# Strained Si dangling bond: a wrong attempt and its repair

## Model

- One Si atom carries orthonormal orbitals $3s,3p_x,3p_y,3p_z$. The on-site Hamiltonian $H$ is diagonal in them, with geometry-independent energies $E_s<E_p$.
- Three back bonds, with unit vectors $\mathbf n_i$, have threefold symmetry about $z$. The dangling bond points along $+z$.
- $\theta$ is the angle between two back bonds; $\beta\ge\pi/2$ is the angle between a back bond and $+z$.
- Each back hybrid points along its bond: $|h_i\rangle=\sqrt a\,|3s\rangle+\sqrt{1-a}\,|p_i\rangle$, with $|p_i\rangle$ the $3p$ orbital along $\mathbf n_i$.
- The back hybrids and the dangling hybrid $|d\rangle$ form an orthonormal set.

Wanted: $s=|\langle 3s|d\rangle|^2$ and $E=\langle d|H|d\rangle$ for planar Si, $\theta$ = 120°.

## Wrong attempt

1. Take the "bond angle" from the axis: $\langle p_i|p_j\rangle=\cos\beta$ for $i\ne j$.
2. Orthogonality gives $a=-\cos\beta/(1-\cos\beta)$.
3. The dangling hybrid takes the remaining $3s$ weight: $s_{\rm w}=1-3a=(1+2\cos\beta)/(1-\cos\beta)$.
4. In the plane $\beta=\pi/2$, so $a=0$, $s_{\rm w}=1$ and $E_{\rm w}=E_s$. **Wrong.**

## Symptom

With $a=0$ the back hybrids are three pure $p$ orbitals in one plane. They sum to zero and overlap pairwise by $-1/2$, although orthogonality was imposed. The $3p_z$ orbital appears in none of the four hybrids, so these cannot form a basis.

## Faulty line

Line 1. The $p$ orbitals transform as vectors, so their overlap is $\mathbf n_i\cdot\mathbf n_j$. With $\mathbf n_i=(\sin\beta\cos\varphi_i,\ \sin\beta\sin\varphi_i,\ \cos\beta)$ and azimuths $\varphi_i$ spaced by $2\pi/3$,

$$\langle p_i|p_j\rangle=\cos\theta=\cos^2\beta-\tfrac12\sin^2\beta=\frac{3\cos^2\beta-1}{2}.$$

Hence

$$\cos\theta-\cos\beta=\tfrac12(3\cos\beta+1)(\cos\beta-1).$$

The two angles coincide at the tetrahedral geometry, $\cos\beta=-1/3$. A check against $sp^3$ therefore misses the slip: both give $s=1/4$.

## Mended derivation

Orthogonality of two back hybrids:

$$a+(1-a)\cos\theta=0\quad\Rightarrow\quad a=\frac{-\cos\theta}{1-\cos\theta}.$$

The four hybrids form an orthonormal basis, so their $3s$ weights sum to one, $3a+s=1$:

$$\boxed{s=\frac{1+2\cos\theta}{1-\cos\theta}}=2\cot^2\beta.$$

The condition $0\le s\le1$ sets the range $\pi/2\le\theta\le2\pi/3$.

The state orthogonal to all three back hybrids is $|d\rangle=\sqrt s\,|3s\rangle+\sqrt{1-s}\,|3p_z\rangle$. Since $H$ is diagonal,

$$\boxed{E=sE_s+(1-s)E_p=E_p-s\,(E_p-E_s)}.$$

Planar case: $\cos\theta=-1/2$ gives $a=1/3$, $s=0$ and $E=E_p$. The back hybrids are $sp^2$ and the dangling orbital is pure $3p_z$.

## Size of the error

Take an assumed model splitting $\Delta=E_p-E_s$ = 7 eV. The error in the level is $E_{\rm w}-E=-(s_{\rm w}-s)\Delta$.

| Geometry | $\theta$ | $\beta$ | $s$ | $s_{\rm w}$ (wrong) | $E_{\rm w}-E$ (eV) |
|---|---|---|---|---|---|
| tetrahedral | 109.5° | 109.5° | 1/4 | 1/4 | 0 |
| partly flattened | 115° | 103.1° | 0.109 | 0.445 | -2.35 |
| planar | 120° | 90° | 0 | 1 | -7.00 |

For the planar atom the attempt puts the level too low by the whole splitting $\Delta$.

Flattening from tetrahedral to planar raises the model's level by $\Delta/4$ = 1.75 eV. The attempt lowers it by $3\Delta/4$ = 5.25 eV: a shift of the wrong sign and three times the size.

The shift on flattening can be followed continuously by plotting both levels, measured from $E_p$, against $\theta$ at fixed $\Delta$ = 7 eV. The curves cross at the tetrahedral angle, 109.5°, which is why the $sp^3$ check misses the slip, but their slopes have opposite signs. At the planar geometry, $\theta$ = 120°, the mended level has risen to $E_p$, while the wrong one has fallen to $E_s$.

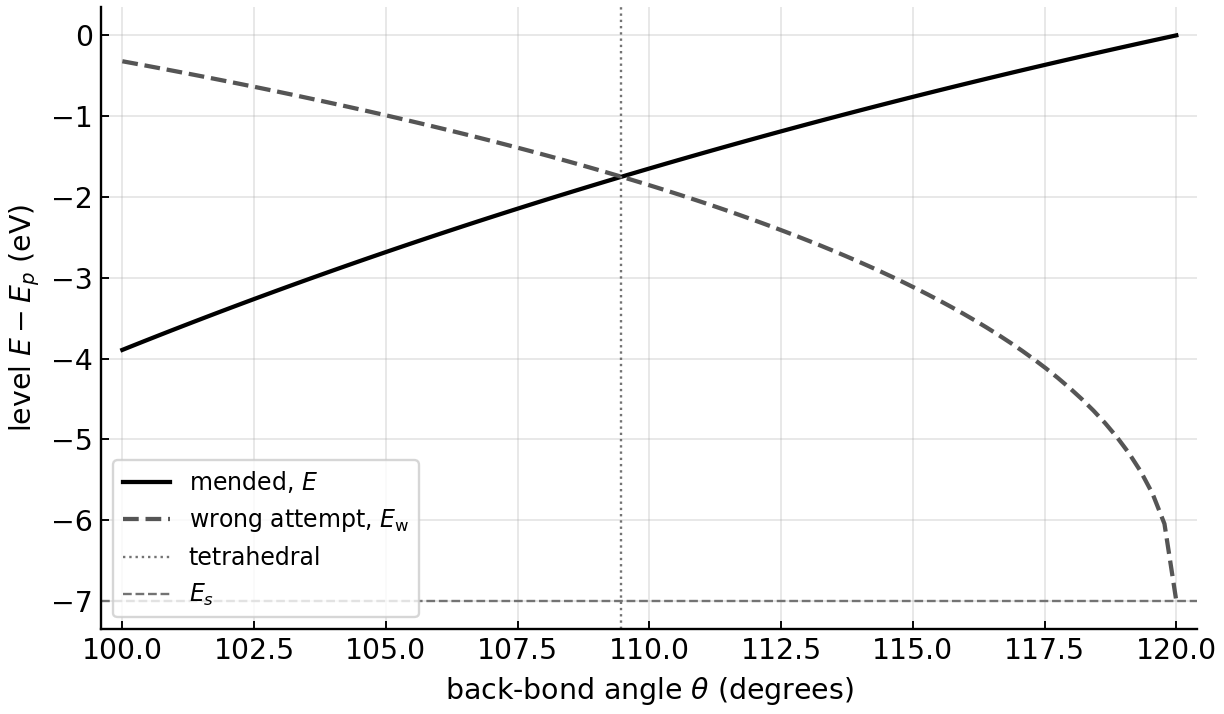

